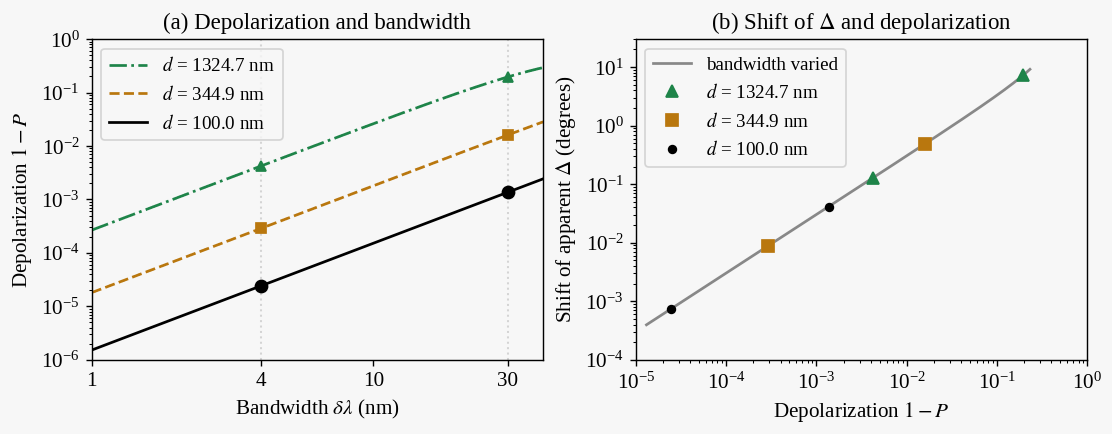

The single line in (b) doesn't mean that depolarization is blind to thickness. It means that you can correct $\Delta$ without knowing the thickness. To find the thickness, go back to (a), where the bandwidth is on the axis.

Your three films (index 1.5 on an absorbing substrate, modelled at 600 nm and 60° incidence) differ in thickness by whole interference periods of 244.9 nm. In monochromatic light they therefore give identical ellipsometric angles. A finite bandwidth $\delta\lambda$ smears the round-trip phase in the film by

$$\delta\theta = 2\pi\,\frac{d}{D}\,\frac{\delta\lambda}{\lambda},\qquad D=244.9\ \text{nm}.$$

With the centre phase the same for all three, only the product $d\,\delta\lambda$ matters.

You can check this in (a). Draw a horizontal line at $1-P=10^{-2}$, where $P$ is the degree of polarization of the reflected light. It cuts the green curve near 6 nm and the orange one near 24 nm:

- green: $1325\times 6\approx 8000\ \text{nm}^2$
- orange: $345\times 24\approx 8300\ \text{nm}^2$

These are equal within reading accuracy. The two films have the same phase smear, so they share one point in (b).

Now go up from $10^{-2}$ in (b) to the grey line. The height there is the size of the error in $\Delta$ for both films. Divide it by $10^{-2}$ and you have a conversion factor, in degrees per unit of depolarization, that works all along the straight part. It is constant because both quantities start as $\delta\theta^2$: depolarization measures the spread of polarization states across the band, while the shift of $\Delta$ comes from the curvature of the response, since the linear part averages out over a symmetric band. Try your factor on the upper green triangle and it predicts too small a shift: there the smear is too large for the quadratic approximation.

So one graph answers two different questions:

1. **How far is my $\Delta$ off?** Measure $1-P$ and use (b). You need neither $d$ nor $\delta\lambda$. The panel shows only the magnitude, so take the sign from the model.
2. **Which of the three films do I have?** Measure $1-P$ at a known bandwidth and use (a). Along the dotted line at 30 nm, the markers are more than a factor of ten apart. For small smears, $1-P\propto d^2$ at fixed bandwidth.

Two conditions before you apply this to data. The grey line belongs to this set of thicknesses: a film that isn't a whole number of periods away has a different centre phase, and generally a different conversion factor. The model also assumes a flat spectrum, no dispersion, incident light linearly polarized at 45°, and bandwidth as the only source of depolarization. If scattering or uneven thickness contributes to your measured $1-P$, separate that part first, or both readings will be biased.